\section{Pair transfer between $l^n$ and $l^{n-2}s^2$: response of a titanium model}

\subsection{The matrix element}

We use nonrelativistic $LS$ coupling, $l\ge 1$, and one set of orthonormal orbitals for both configurations. The radial functions $P_l$ and $P_s$ are real, with $\int P^2\,dr=1$, and the spherical harmonics have Condon--Shortley phases. The configurations differ in two orbitals, so one-electron operators do not connect them and closed shells are spectators.

In the multipole expansion of $1/r_{12}$, with $C^k_q=\sqrt{4\pi/(2k+1)}\,Y_{kq}$, each electron supplies a factor $\langle lm|C^k_q|00\rangle=\delta_{kl}\delta_{qm}/\sqrt{2l+1}$. Hence
\begin{equation}
\Big\langle lm,lm'\Big|\frac{e^2}{4\pi\epsilon_0 r_{12}}\Big|ss\Big\rangle=(-1)^m\delta_{m',-m}\,g,\qquad g=\frac{G^l}{2l+1},
\end{equation}
where
\begin{equation}
G^l=\frac{e^2}{4\pi\epsilon_0}\iint P_l(r_1)P_s(r_1)\,\frac{r_<^{\,l}}{r_>^{\,l+1}}\,P_l(r_2)P_s(r_2)\,dr_1\,dr_2
\label{eq:G}
\end{equation}
and $r_<$, $r_>$ are the smaller and the larger radius. Let $a^\dagger_{m\sigma}$ and $b^\dagger_\sigma$ create $l$ and $s$ electrons. The two spin orders of the $s$ pair contribute equally and cancel the factor $1/2$ of the two-body operator, which leaves
\begin{equation}
H'=g\,(A^\dagger B+B^\dagger A),\qquad A^\dagger=\sum_{m=-l}^{l}(-1)^m a^\dagger_{m\uparrow}a^\dagger_{-m\downarrow},\qquad B^\dagger=b^\dagger_\uparrow b^\dagger_\downarrow .
\end{equation}
The operator $A^\dagger$ creates a $^1S$ pair spread over the $2l+1$ pair places $(m\uparrow,-m\downarrow)$, so it conserves $S$, $L$, $M_S$ and $M_L$. Each place contributes one minus its electron number to the commutator, giving $[A,A^\dagger]=2l+1-N$, where $N$ counts the $l$ electrons.

A state $|v\rangle$ of $v$ electrons with $A|v\rangle=0$ has seniority $v$, as do the states $(A^\dagger)^p|v\rangle$ with $n=v+2p$ electrons. Commuting $A$ to the right gives
\begin{equation}
A(A^\dagger)^p|v\rangle=\sum_{j=0}^{p-1}(2l+1-v-2j)\,(A^\dagger)^{p-1}|v\rangle=Q(n,v)\,(A^\dagger)^{p-1}|v\rangle ,
\end{equation}
\begin{equation}
Q(n,v)=p\,(2l+2-v-p)=\tfrac14(n-v)(4l+4-n-v).
\label{eq:Q}
\end{equation}
Thus $Q$ is the ratio of the squared norms of successive states of the ladder, and also the eigenvalue of $A^\dagger A$ in $l^n$. It falls with increasing $v$ in the allowed range $v\le 2l+1$, so states of different seniority are orthogonal.

We take the normalised states as positive multiples of $(A^\dagger)^p|v\rangle$, add the $s$ pair with $B^\dagger$, and let $\alpha$ label orthonormal starting states of equal $v$, $S$, $L$. For equal $M_S$ and $M_L$,
\begin{equation}
\langle l^n\,\alpha vSL|H'|l^{n-2}s^2\,\alpha'v'S'L'\rangle=\delta_{\alpha\alpha'}\delta_{vv'}\delta_{SS'}\delta_{LL'}\,V,\qquad
V=\sqrt{Q(n,v)}\,\frac{G^l}{2l+1}.
\label{eq:V}
\end{equation}
The sign of $V$ belongs to this phase convention; its magnitude does not.

\subsection{Question and reference case}

Take $l=2$ and $n=4$, the configurations $3d^24s^2$ and $3d^4$ of Ti~I. How far does pair transfer move the $3d^24s^2\;{}^3F$ term? How does the shift respond to a change of the term, the electron number, the size of the $4s$ orbital, the energy gap, or the coupling within $3d^4$?

The model keeps the $d$ and $s$ shells, with radial functions in atomic units
\begin{equation}
P_d=\sqrt{\frac{(2\zeta_d)^7}{6!}}\;r^3e^{-\zeta_d r},\qquad P_s=\sqrt{\frac{(2\zeta_s)^9}{8!}}\;r^4e^{-\zeta_s r},
\end{equation}
and assumed exponents $\zeta_d=2$ and $\zeta_s=1$. Substituting $r_<=t\,r_>$ in Eq.~\eqref{eq:G} and writing $G$ for the integral with $l=2$, we obtain
\begin{equation}
G=K E_h\,\frac{\zeta_d^7\zeta_s^9}{(\zeta_d+\zeta_s)^{15}},\qquad K=\frac{2^{17}\,14!}{6!\,8!}\int_0^1\frac{t^9\,dt}{(1+t)^{15}}=3530.4,
\label{eq:Gmodel}
\end{equation}
where $E_h$ is the hartree. This gives $G=0.857$~eV.

The Hamiltonian within each configuration is taken to be diagonal in seniority. Each $d^n$ term lies an assumed gap $\Delta=4$~eV above its partner in $d^{n-2}s^2$, the same for every term and every $n$. All energies below belong to this model and are not measured properties of titanium.

By Eq.~\eqref{eq:V} the problem separates into $2\times2$ blocks with diagonal entries $0$ and $\Delta$ and off-diagonal entry $V$. The shift $\delta$ of the level of mainly $d^{n-2}s^2$ character is the root of $\delta(\delta-\Delta)=V^2$ that vanishes with $V$:
\begin{equation}
\delta=-\frac{Q\,G^2}{25\,\Delta}\,f(x),\qquad f(x)=\frac{2}{1+\sqrt{1+4x}},\qquad x=\frac{V^2}{\Delta^2}.
\label{eq:shift}
\end{equation}
Here and below $G^2$ means the square of $G$. The $^3F$ term of $d^2$ has $v=2$ and $Q(4,2)=3$, so $V=0.297$~eV and the reference shift is $\delta_0=-21.9$~meV, a lowering. Since $f=0.9946$ in this case, we set $f=1$ for the predictions and reason from $\delta\propto-QG^2/\Delta$.

\subsection{Predictions by reasoning}

\paragraph{(a) The term is changed from $^3F$ to $^1S$.}
In the $^3F$ state with $M_L=3$ and $M_S=1$, two parallel spins block two of the five places. The arriving pair has three places left, which is $Q=3$. In $^1S$, with $v=0$, the two electrons form a pair with amplitude of magnitude $1/\sqrt5$ on each place. Each of the ten determinants with two filled places is then reached in two ways, which add in phase, so $Q=10\,(2/\sqrt5)^2=8$, in agreement with Eq.~\eqref{eq:Q}. The lowering should grow by a factor $8/3$.

\paragraph{(b) One $d$ electron is added.}
The configurations become $3d^34s^2$ and $3d^5$, and we follow the term of highest spin, $^4F$. The operator $A$ annihilates a state whose spins are all parallel, so such a term has $v=n-2$ and $Q=5-v$. The added electron blocks a third place, and the lowering should shrink by a factor $2/3$. Continuing the series gives $Q=1$ for $3d^44s^2\;{}^5D$ and no shift for $3d^54s^2\;{}^6S$, where all five places are blocked.

\paragraph{(c) The $4s$ orbital is contracted.}
Let $\zeta_s$ be multiplied by $\lambda=1.05$. The mean $4s$ radius, $9/(2\zeta_s)$, exceeds the mean $3d$ radius, $7/(2\zeta_d)$, so the contraction moves the $s$ electrons towards the $d$ shell and should raise $G$. Equation~\eqref{eq:Gmodel} gives the slope
\begin{equation}
\gamma=\frac{\partial\ln G}{\partial\ln\zeta_s}=9-\frac{15\,\zeta_s}{\zeta_d+\zeta_s},
\end{equation}
which is positive for $\zeta_s<3\zeta_d/2$ and equals $4.0$ here. The lowering should grow by about $\lambda^{2\gamma}$.

\paragraph{(d) The gap is halved.}
The element $V$ is unchanged and the denominator is halved, so the lowering should double.

\paragraph{(e) The gap is reversed.}
For $\Delta\to-\Delta$ the $3d^4$ partner lies below and pushes the level up. Since $x$ is unchanged, the shift changes sign and keeps its magnitude.

\paragraph{(f) Seniority is mixed within $3d^4$.}
This configuration contains a second $^3F$ term, with $v=4$, which by Eq.~\eqref{eq:V} has no element with $3d^24s^2$. Place it at an assumed energy $\Delta'=3$~eV above the unshifted $3d^24s^2\;{}^3F$ term, and couple it to the $v=2$ term of $3d^4$ by an assumed element $W=1$~eV. Eliminating both $3d^4$ amplitudes from the $3\times3$ eigenvalue problem gives
\begin{equation}
\delta=-\frac{V^2}{\Delta-\delta-W^2/(\Delta'-\delta)}.
\label{eq:three}
\end{equation}
For positive $\Delta$ and $\Delta'$ with $W^2<\Delta\Delta'$, the denominator is positive at $\delta=0$ and grows as $\delta$ decreases, so there is one negative root. The coupling reduces the denominator and therefore deepens the lowering for either sign of $W$. Setting $\delta=0$ on the right predicts a factor $[1-W^2/(\Delta\Delta')]^{-1}$.

\subsection{Calculation}

Each change is applied alone to the reference case. Rows (a) to (e) follow from Eqs.~\eqref{eq:Q}, \eqref{eq:V}, \eqref{eq:Gmodel} and \eqref{eq:shift} with the full function $f$. Row (f) is the negative root of Eq.~\eqref{eq:three}.

\begin{center}
\begin{tabular}{lccccc}
\hline
Change & $Q$ & $V$ (eV) & $\delta$ (meV) & $\delta/\delta_0$ predicted & $\delta/\delta_0$ calculated\\
\hline
Reference & 3 & $0.297$ & $-21.9$ & 1 & 1\\
(a) $^1S$ term & 8 & $0.485$ & $-57.9$ & $2.667$ & $2.643$\\
(b) $3d^34s^2\;{}^4F$ & 2 & $0.242$ & $-14.6$ & $0.667$ & $0.668$\\
(c) $\zeta_s\to\lambda\zeta_s$ & 3 & $0.359$ & $-32.0$ & $1.477$ & $1.462$\\
(d) $\Delta\to\Delta/2$ & 3 & $0.297$ & $-43.1$ & $2$ & $1.969$\\
(e) $\Delta\to-\Delta$ & 3 & $0.297$ & $21.9$ & $-1$ & $-1.000$\\
(f) $W\ne0$ & 3 & $0.297$ & $-23.9$ & $1.091$ & $1.089$\\
\hline
\end{tabular}
\end{center}

Every predicted sign is confirmed, and the largest relative error of a predicted ratio is $1.6$\%, in row (d). Because $f$ decreases with $x$, changes (a) and (d), which raise $x$, fall short of their predictions, while change (b), which lowers $x$, exceeds its prediction.

Setting $f=1$ in Eq.~\eqref{eq:shift} is accurate only while $\Delta\gg V$, as the figure shows by plotting the full lowering $-\delta$ against the gap for the $^1S$, $^3F$ and $^4F$ terms, with $\zeta_d=2$, $\zeta_s=1$ and $W=0$. Near the reference gap of 4 eV and at half that value, the curves are almost parallel lines on the logarithmic axes, following $-\delta\propto Q/\Delta$. As $\Delta$ falls towards $V$, which is 0.297 eV for $^3F$, that term's curve drops below its $f=1$ line, and for still smaller gaps each lowering levels off towards its own $V$.

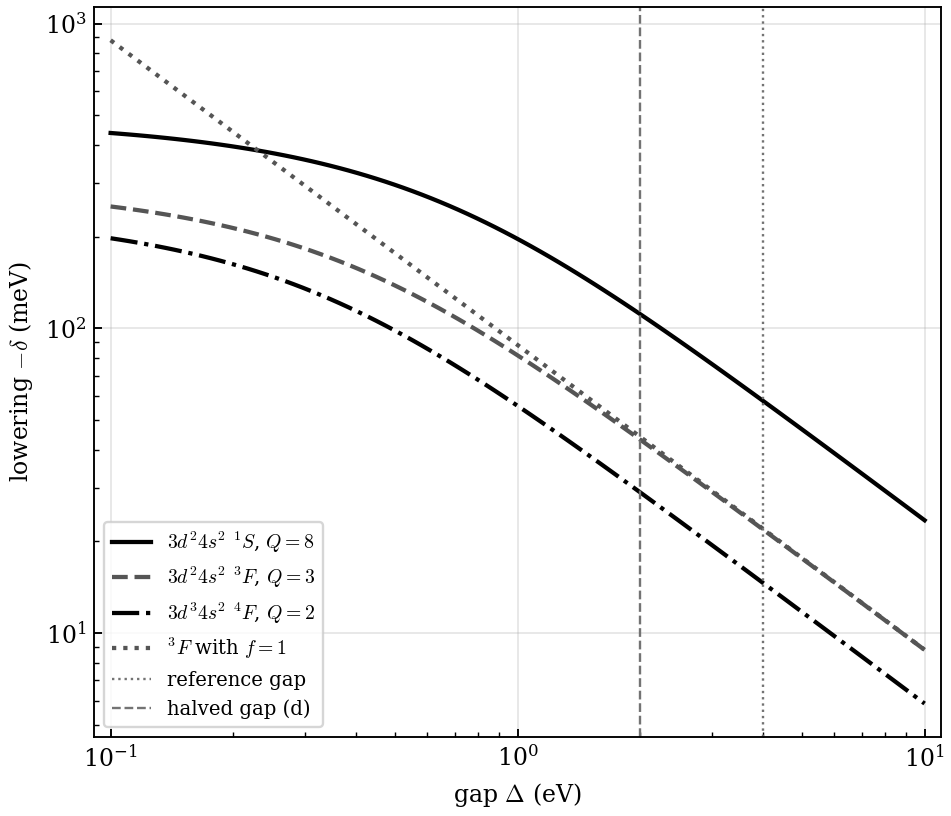

The terms $^3F$, $^3P$, $^1D$ and $^1G$ of $3d^24s^2$ all have $v=2$ and therefore share one value of $V$. With a common gap and $W=0$ they move together, and their separations are unchanged. The $^1S$ term moves down relative to all four by $36.0$~meV.